# Choosing a film thickness for a mobility floor

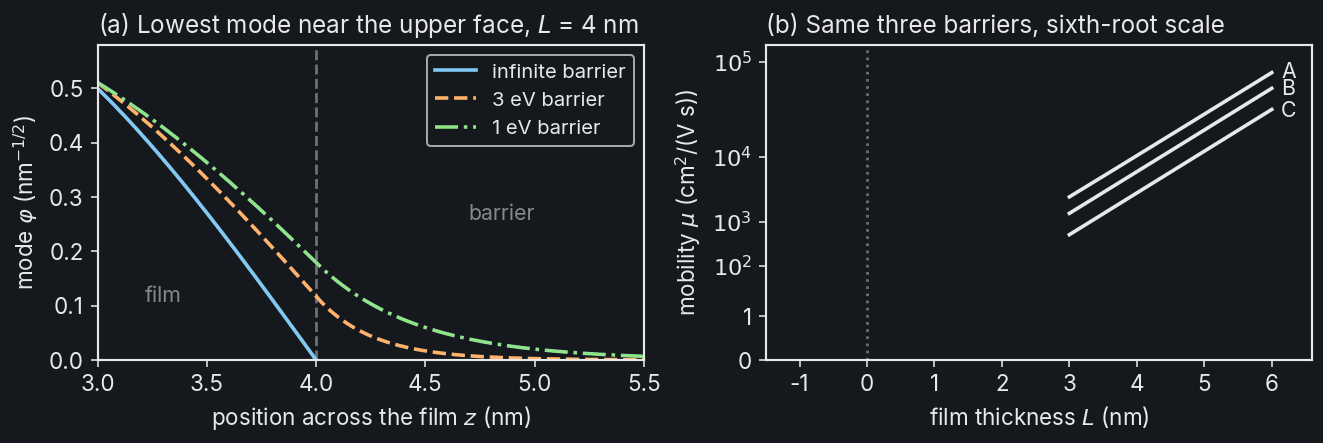

**Need.** An electron film between 3 eV barriers must keep a mobility of at least $10^4\ \mathrm{cm^2/(V\,s)}$, even if its mean thickness comes out 0.2 nm below nominal. Choose the nominal thickness $L$ to the nearest half nanometre.

**Model.** Effective mass 0.20 electron masses, fixed sheet density $5\times10^{12}\ \mathrm{cm^{-2}}$, zero temperature. Unscreened roughness on one face, with rms height 0.2 nm and correlation length 2 nm, is the only scatterer.

**1. Find the trace.** In (a), the further the mode leaks into the barrier, the less its energy responds to a displaced wall, and the weaker the scattering. Use this ordering to pick the 3 eV line in (b), then read the thickness $L_c$ where it reaches $10^4$.

**2. Estimate the hidden width.** Leakage makes the film act wider by $\delta$, with $\mu\propto(L+\delta)^6$ to a good approximation. Extend your line with a ruler to $\mu=0$. It lands at $L=-\delta$.

**3. Test the thinnest film.** For a nominal 5.0 nm, the worst case is 4.8 nm:

$$\frac{\mu}{10^4\ \mathrm{cm^2/(V\,s)}}\approx\left(\frac{4.8\ \mathrm{nm}+\delta}{L_c+\delta}\right)^6.$$

**Choice: 5.0 nm.** Your readings should give a ratio of about 1.6 to 1.8, so at least 60% in hand. A rougher face or any added scattering must fit within that margin. A nominal 4.5 nm fails: 0.2 nm thinner, it falls below $L_c$.